# The rotational barrier and its limiting curve

**Student:** A diatomic molecule with enough rotation can fall apart although its electronic state is bound. I want the energy at which that happens for each $J$. Where do I start?

**Lecturer:** With one potential and its premises. Take a model of hydrogen chloride, a process gas in an etch plasma. The model has a single $^1\Sigma^+$ state, so $J$ counts the rotation of the nuclei alone. Let $D$ be the energy of the separated atoms at rest. Beyond some radius $R_0$ the potential without rotation is $U(R)=D-C_n/R^n$, with $C_n>0$ and $n>2$. The radial motion then sees

$$V(R)=D-\frac{C_n}{R^n}+\frac{L}{R^2},\qquad L=\frac{\hbar^2J(J+1)}{2\mu},\qquad R\ge R_0 .$$

Here $\mu$ is the reduced mass. Note that $L$ is an energy times a squared length, not an angular momentum. I treat $J(J+1)$ as a continuous variable, so that the points at whole $J$ lie on a smooth curve.

**Student:** And "falls apart" means what?

**Lecturer:** I use the classical criterion and leave tunnelling out. The energy is $E=\tfrac12\mu\dot R^2+V(R)$. If $E$ exceeds the highest value $E_b$ of $V$ in the outer region, then $\dot R$ cannot vanish there, and atoms moving apart keep moving apart. If $D<E<E_b$, atoms that move outward from inside the barrier turn back. Plotted against $J(J+1)$, $E_b$ is the limiting curve: levels above it have no outer turning point.

## First derivation: the slope of the potential

**Student:** So I differentiate.

**Lecturer:** Yes, and factor the result so that its sign is visible:

$$V'(R)=\frac{nC_n}{R^{n+1}}-\frac{2L}{R^3}=\frac{2}{R^3}\left(\frac{nC_n}{2R^{n-2}}-L\right).$$

For $L>0$ the bracket falls steadily as $R$ grows, because $n>2$. It changes sign once, from plus to minus, at

$$R_b^{\,n-2}=\frac{nC_n}{2L}.$$

The potential rises up to $R_b$ and falls beyond it. Provided $R_b>R_0$, this is the highest point of the outer region.

**Student:** Then the height is just a substitution?

**Lecturer:** Yes. The stationary condition gives $C_n/R_b^n=(2/n)\,L/R_b^2$, hence

$$E_b-D=\frac{L}{R_b^2}-\frac{C_n}{R_b^n}=\left(1-\frac2n\right)\frac{L}{R_b^2}.$$

Now insert $1/R_b^2=(2L/nC_n)^{2/(n-2)}$:

$$E_b-D=\left(1-\frac2n\right)\left(\frac{2}{nC_n}\right)^{2/(n-2)}L^{\,n/(n-2)} .$$

At fixed $\mu$ and $C_n$ the height scales as $[J(J+1)]^{n/(n-2)}$. For $n=6$ the power is $3/2$.

**Student:** The height is $(1-2/n)L/R_b^2$. So the slope of the limiting curve against $L$ must be $(1-2/n)/R_b^2$.

**Lecturer:** That is the slope of the chord from the point $(0,D)$ to the curve. The tangent is steeper, because $R_b$ shrinks as $L$ grows. Differentiating the power law multiplies the chord slope by $n/(n-2)$:

$$\frac{dE_b}{dL}=\frac{n}{n-2}\left(1-\frac2n\right)\frac1{R_b^2}=\frac1{R_b^2}.$$

**Student:** The factor cancels. Is that an accident of the power law?

**Lecturer:** No. Let $U$ be any twice continuously differentiable potential for which $V'(R_b)=0$ and $V''(R_b)<0$. By the implicit function theorem $R_b$ is a differentiable function of $L$, and the chain rule gives

$$\frac{dE_b}{dL}=\frac1{R_b^2}+V'(R_b)\frac{dR_b}{dL}=\frac1{R_b^2}.$$

The barrier does move, but at its top a shift in $R$ costs nothing to first order. With $dL/d[J(J+1)]=\hbar^2/2\mu$,

$$\frac{dE_b}{d[J(J+1)]}=\frac{\hbar^2}{2\mu R_b^2}.$$

For the power law the curvature condition holds, since $V''(R_b)=-2(n-2)L/R_b^4$.

**Student:** I'd like to see that survive a second term in the tail.

**Lecturer:** Take $U=D-C_6/R^6-C_8/R^8$ with both coefficients positive. Setting $V'=0$ and substituting into $V$ gives

$$L=\frac{3C_6}{R_b^4}+\frac{4C_8}{R_b^6},\qquad E_b-D=\frac{2C_6}{R_b^6}+\frac{3C_8}{R_b^8}.$$

Differentiate both with respect to $R_b$ and divide:

$$\frac{dE_b}{dL}=\frac{-12C_6/R_b^7-24C_8/R_b^9}{-12C_6/R_b^5-24C_8/R_b^7}=\frac1{R_b^2}.$$

The height is no longer a single power of $L$, yet the slope still gives the radius.

## Second derivation: an envelope of straight lines

**Student:** All of that rests on setting a derivative to zero. Can you get the barrier without it?

**Lecturer:** Yes. Return to the single power law and put $x=1/R^2$. Then

$$V-D=Lx-C_nx^{p},\qquad p=\frac n2 .$$

At fixed $x$ this is a straight line in $L$ with slope $x$. The limiting curve is the upper envelope of these lines. To find it, I use Young's inequality: for positive $u$ and $v$, and $p,q>1$ with $1/p+1/q=1$,

$$uv\le\frac{u^p}{p}+\frac{v^q}{q},\qquad\text{with equality when }u^p=v^q\text{ and not otherwise}.$$

It follows from the strict concavity of the logarithm: the logarithm of the weighted mean of $u^p$ and $v^q$ is at least $\tfrac1p\ln u^p+\tfrac1q\ln v^q=\ln(uv)$.

**Student:** What are $u$ and $v$ here?

**Lecturer:** Choose them so that the product is the centrifugal term and the first power is the attraction:

$$u=(pC_n)^{1/p}x,\qquad v=\frac{L}{(pC_n)^{1/p}} .$$

Then $uv=Lx$ and $u^p/p=C_nx^p$. The partner exponent is $q=n/(n-2)$, so $1/q=1-2/n$ and $q/p=2/(n-2)$. The inequality becomes

$$Lx-C_nx^p\le\frac{v^q}{q}=\left(1-\frac2n\right)L^{\,n/(n-2)}\left(\frac{nC_n}{2}\right)^{-2/(n-2)} .$$

The right side does not contain $x$. It is an upper bound on $V-D$ at every radius $R\ge R_0$.

**Student:** A bound is not a barrier. It might never be reached.

**Lecturer:** Equality requires $pC_nx^p=L^q(pC_n)^{-q/p}$. Since $1+q/p=q$, this means $x^p=(L/pC_n)^q$, or

$$x_b=\left(\frac{2L}{nC_n}\right)^{2/(n-2)},\qquad R_b^{\,n-2}=x_b^{-(n-2)/2}=\frac{nC_n}{2L}.$$

If this radius lies beyond $R_0$, the bound is reached in the outer region and equals $E_b-D$. Because $L^{n/(n-2)}=L\cdot L^{2/(n-2)}$, it can be written as $(1-2/n)Lx_b$, which is the height again.

**Student:** And the slope, still without differentiating the potential?

**Lecturer:** Compare two rotations $L<L'$, with envelope points $x_b$ and $x_b'$. The line that touches at $L$ cannot exceed the envelope at $L'$, and the same holds with the roles exchanged:

$$E_b(L')\ge E_b(L)+(L'-L)x_b,\qquad E_b(L)\ge E_b(L')-(L'-L)x_b' .$$

Together they give

$$x_b\le\frac{E_b(L')-E_b(L)}{L'-L}\le x_b' .$$

The formula for $x_b$ is continuous in $L$. Letting $L'$ approach $L$ squeezes the quotient to $x_b=1/R_b^2$. Approach from below gives the same limit, with the inequalities exchanged. Multiplication by $\hbar^2/2\mu$ gives the slope against $J(J+1)$.

## Numbers for the model

**Student:** Let me see sizes, with $n=6$.

**Lecturer:** The atomic masses are 1.0078 amu and 34.969 amu. I assume $C_6=$ 20 $E_ha_0^6$, with $E_h$ the hartree and $a_0$ the bohr, and an assumed inner edge $R_0=$ 3 Å. The results belong to this model, not to the real molecule.

| $J$ | $R_b$ / Å | $(E_b-D)/hc$ / cm⁻¹ | tangent slope$/hc$ / cm⁻¹ |
|---|---|---|---|
| 10 | 3.516 | 102.1 | 1.392 |
| 11 | 3.359 | 134.2 | 1.525 |

The slope is taken against $J(J+1)$. Both barriers lie outside $R_0$, as the derivations require.

**Student:** If I had just the two heights, I could not take a derivative.

**Lecturer:** You could still bracket the radius. Divide the difference of the heights by the difference of the $J(J+1)$ values, and call the quotient $s$. The squeeze says that $\sqrt{\hbar^2/(2\mu s)}$ lies between the two barrier radii. Here it is 3.433 Å. The value of $D$ drops out of the difference.

**Student:** What would my chord have given?

**Lecturer:** At $J=$ 10, reading the chord slope as $\hbar^2/2\mu R^2$ gives 4.306 Å. That is too large by the factor $\sqrt{n/(n-2)}=\sqrt{3/2}$.

$J(J+1)$ is varied in the plot of the limiting curve, with $n=6$, $C_6=$ 20 $E_ha_0^6$ and the reduced mass held fixed. The two straight lines are the tangent at $J=$ 10 and your chord from the origin to the same point. The tangent is visibly steeper, and it is the tangent's slope that gives the barrier radius.

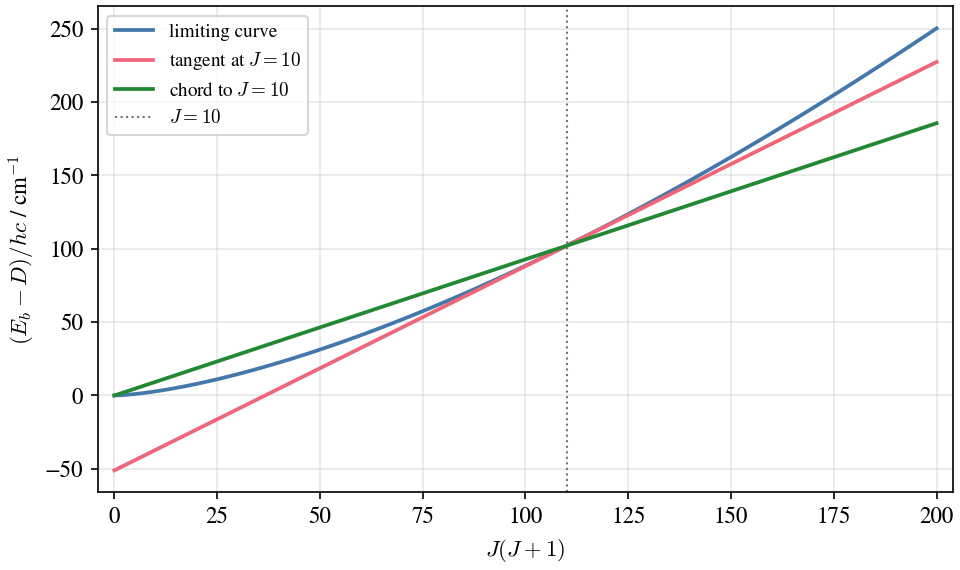

**Student:** And at $J=0$? The formula puts the barrier at infinity.

**Lecturer:** With $L=0$ the potential rises towards $D$ at every outer radius, so there is no barrier at finite $R$. As $L\to0$, the height above $D$ and the slope $1/R_b^2$ both tend to zero. The limiting curve starts at $D$ with a horizontal tangent.

## What each route assumes

**Student:** Then which premises belong to which derivation?

**Lecturer:** Both use one electronic potential, a fixed $J$, and the classical criterion without tunnelling. For the closed formulas both need $C_n>0$, $n>2$, $L>0$ and $R_b>R_0$.

- **The first route is local.** It needs a potential that can be differentiated. For the general slope law, $U$ must be twice continuously differentiable near the barrier, with $V''(R_b)<0$. The law then holds whatever form the tail has.
- **The second route is global.** It compares values of $V$ over the whole outer region. Young's inequality uses the single power law. The squeeze uses less: a highest point within one fixed outer region, at a position that varies continuously with $L$. It needs no derivative of $U$.

**Student:** So my chord measures the height per unit of rotation, and the tangent measures the radius.

**Lecturer:** Yes, and for the power law their ratio is $1-2/n$. If $D$ is known, the limiting curve therefore yields the exponent as well as the radius.